On the result itself.

A sphere of radius R at a gap D from a homogeneous half-space is attracted with the force

F₀ = 2AR³/[3D²(D + 2R)²] = [AR/(6D²)] (1 + c),   (1)

where A is the Hamaker constant and c = [1 + D/(2R)]⁻² − 1 is the curvature correction. For D ≪ R the force tends to AR/(6D²), with c ≈ −D/R. The gap runs from the lowest point of the sphere to the top surface of the wafer. The energy W vanishes at infinite gap, and F = dW/dD, so that attraction counts as positive.

The word examined here is "homogeneous": an oxidised wafer is a film of thickness t on silicon. The other premises are kept throughout. Molecules of kinds i and j attract with the nonretarded energy −C_ij/r⁶, and these energies add in pairs. The bodies are rigid and smooth, and each phase, water included, has a uniform number density n_i up to its boundaries. F denotes this dispersion force and no other.

On what A means under water.

Define H_ij = π²n_i n_j C_ij. Two volume elements in phases i and j then have the energy −H_ij dV dV′/(π²r⁶). With w for water, split the constant as

H_ij = H_ww + (H_iw − H_ww) + (H_wj − H_ww) + (H_ij − H_iw − H_wj + H_ww).

Cut the pair law off at a distance smaller than D. In each of the first three terms, at least one element of the pair runs over all space with constant weight, so their sums do not change when the sphere moves. The last bracket vanishes if either element lies in water. Pairs within the sphere or within the wafer do not depend on D. What remains are the pairs between the particle p and the wafer material m, with the constant

A = H_pm − H_pw − H_wm + H_ww.   (2)

This step holds for each wafer element separately. A may therefore be a function A(s) of the depth s below the surface.

On the summation, done sheet by sheet.

Take a sheet of the wafer of thickness ds, and an element dV of the sphere at a height h above it. Summing over rings of radius ρ in the sheet gives

∫₀^∞ 2πρ dρ/(h² + ρ²)³ = π/(2h⁴),

so the energy of element and sheet is −A(s) ds dV/(2πh⁴). The slice of the sphere at height z above its lowest point has the volume πz(2R − z) dz. It lies at h = x + z, where x = D + s. The whole sphere thus has the energy −A(s) f(x) ds with the sheet, where

f(x) = ½ ∫₀^(2R) z(2R − z) dz/(x + z)⁴.

With b = x + 2R the numerator is (h − x)(b − h). Integrating the three powers of h from x to b gives (b − x)³/(6x²b²), and hence

f(x) = 2R³/[3x²(x + 2R)²].   (3)

Adding the sheets and differentiating with respect to D,

W = −∫₀^∞ A(s) f(D + s) ds,   F = −∫₀^∞ A(s) f′(D + s) ds.   (4)

On the place where homogeneity enters.

It enters at the next step, when A is taken outside the integral in (4). The integral of −f′ is then f(D), and F = A f(D) is equation (1).

The same integral shows which depths supply the force. In a homogeneous wafer, the material deeper than t contributes the fraction

q = f(D + t)/f(D) = {D(D + 2R)/[(D + t)(D + t + 2R)]}².   (5)

Since (D + t)(D + t + 2R) = (D + t + R)² − R², this can be solved for the depth:

t = √[R² + D(D + 2R)/√q] − R − D.   (6)

For q = ½ and D ≪ R, equation (6) gives t ≈ (√2 − 1)D. Half of the force on a close sphere comes from a skin thinner than the gap, however large the sphere is.

On dropping the assumption.

Let A(s) = A₁ in the oxide, s < t, and A(s) = A₂ in the silicon, s > t. Both are defined by (2), and A₁ > 0. The force integral in (4) splits into two parts:

F = A₁[f(D) − f(D + t)] + A₂ f(D + t).

Taking F₀ = A₁f(D), the force from a wafer of solid oxide, as the reference,

F = F₀(1 + δ),   δ = κq,   κ = (A₂ − A₁)/A₁.   (7)

The correction is the force from a second half-space, which begins at the buried interface and carries the difference of the two constants. Its sign is that of κ. Both D/(D + t) and (D + 2R)/(D + 2R + t) increase with D towards 1, so q rises steadily from 0 to 1. The apparent Hamaker constant F/f(D) therefore passes from A₁ at small gaps to A₂ at gaps much larger than t.

On the first correction and its order.

For D ≪ t and D ≪ R, equations (5) and (7) give

δ ≈ κ(D/t)²/[1 + t/(2R)]².   (8)

This is of second order in D, so −D/R remains the leading correction to A₁R/(6D²) as D → 0 at fixed t. The two terms have different length scales, however. For κ > 0 and t small compared with both R and κR, the term (8) overtakes D/R near the gap

D* = t²/(κR),   (9)

which is then much smaller than t.

On the size for a silica sphere on an oxidised wafer.

Take a sphere of diameter 100 nm, so that R = 50 nm, and an oxide of thickness t = 2 nm. Assume the model constants A₁ = 5.0 × 10⁻²¹ J for silica–water–oxide and A₂ = 2.0 × 10⁻²⁰ J for silica–water–silicon, which give κ = 3.0. Assume also a gap of closest approach of 0.4 nm. The numbers below belong to this model. Equations (1), (5) and (7) give:

D = 0.4 nm:  F₀ = 258 pN,  F = 279 pN,  δ = 8.01%,  c = −0.795%
D = 1 nm:  F₀ = 40.8 pN,  F = 53.9 pN,  δ = 32.1%,  c = −1.97%
D = 3 nm:  F₀ = 4.36 pN,  F = 8.90 pN,  δ = 104%,  c = −5.74%
D = 10 nm:  F₀ = 0.344 pN,  F = 1.04 pN,  δ = 201%,  c = −17.4%

The estimate (9) is D* = 0.027 nm, below the closest approach. At each listed gap the buried silicon changes the force by more than the curvature does, and in the opposite direction. At closest approach the ratio δ/|c| is 10.1. The leading term (8) gives 11.5% there, against the full 8.01%. The factor (1 + D/t)⁻² = 0.694, which (8) replaces by 1, accounts for nearly all of the difference.

The correction δ from the buried silicon is compared with the curvature correction |c| in the figure, as functions of the gap at fixed R = 50 nm, t = 2 nm and κ = 3.0. With the formulas continued below the closest approach, δ grows as D² and |c| as D, so the curves cross near D* and δ is the larger at every plotted gap beyond the crossing. The leading term (8) follows δ only for D ≪ t; at larger gaps it keeps rising, while δ levels off towards κ.

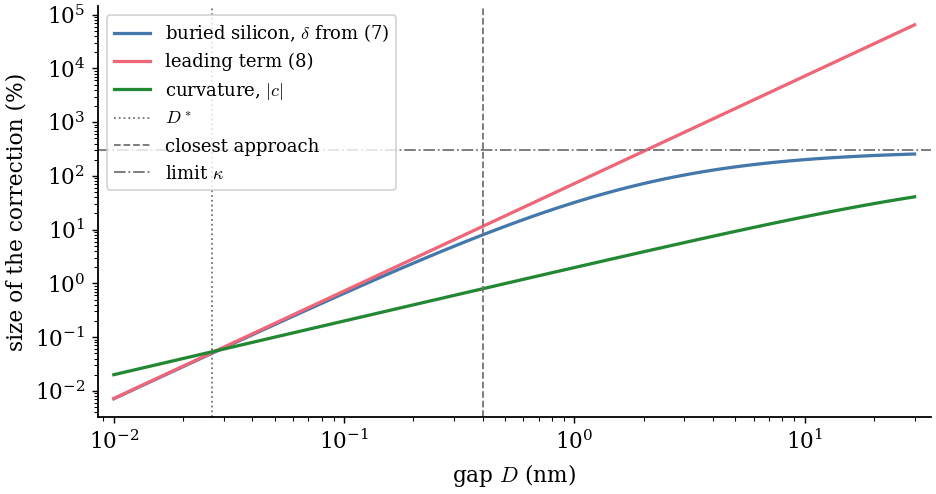

On how thick an oxide must be to count as a half-space.

For a tolerance ε < |κ|, the condition |δ| ≤ ε holds when t is at least the value of (6) at q = ε/|κ|. A tolerance of 1% requires 6.13 nm of oxide at closest approach, and 86.8 nm at a gap of 10 nm. A film between these two thicknesses meets the tolerance for the attached sphere and misses it for the sphere at the larger gap.

On the energy of adhesion.

The integral of f from x to infinity is

u(x) = (1/6){R/x + R/(x + 2R) + ln[x/(x + 2R)]},

as follows from u′ = −f and u(∞) = 0. The energy integral in (4) then gives

W = −A₁u(D)(1 + δ_W),   δ_W = κ u(D + t)/u(D).   (10)

For D ≪ t ≪ R, u(x) ≈ R/(6x) at both arguments, and δ_W ≈ κD/t. The energy correction is of first order in D/t, whereas the force correction is of second order. The work of removal collects the force at all larger gaps, where q is larger, so |δ_W| exceeds |δ|.

At closest approach the model gives δ_W = 43.9%. With k the Boltzmann constant and T = 300 K, the buried silicon raises the work needed to remove the sphere against the dispersion force from 24.1 kT to 34.7 kT, while it raises the force at that gap by 8.01%.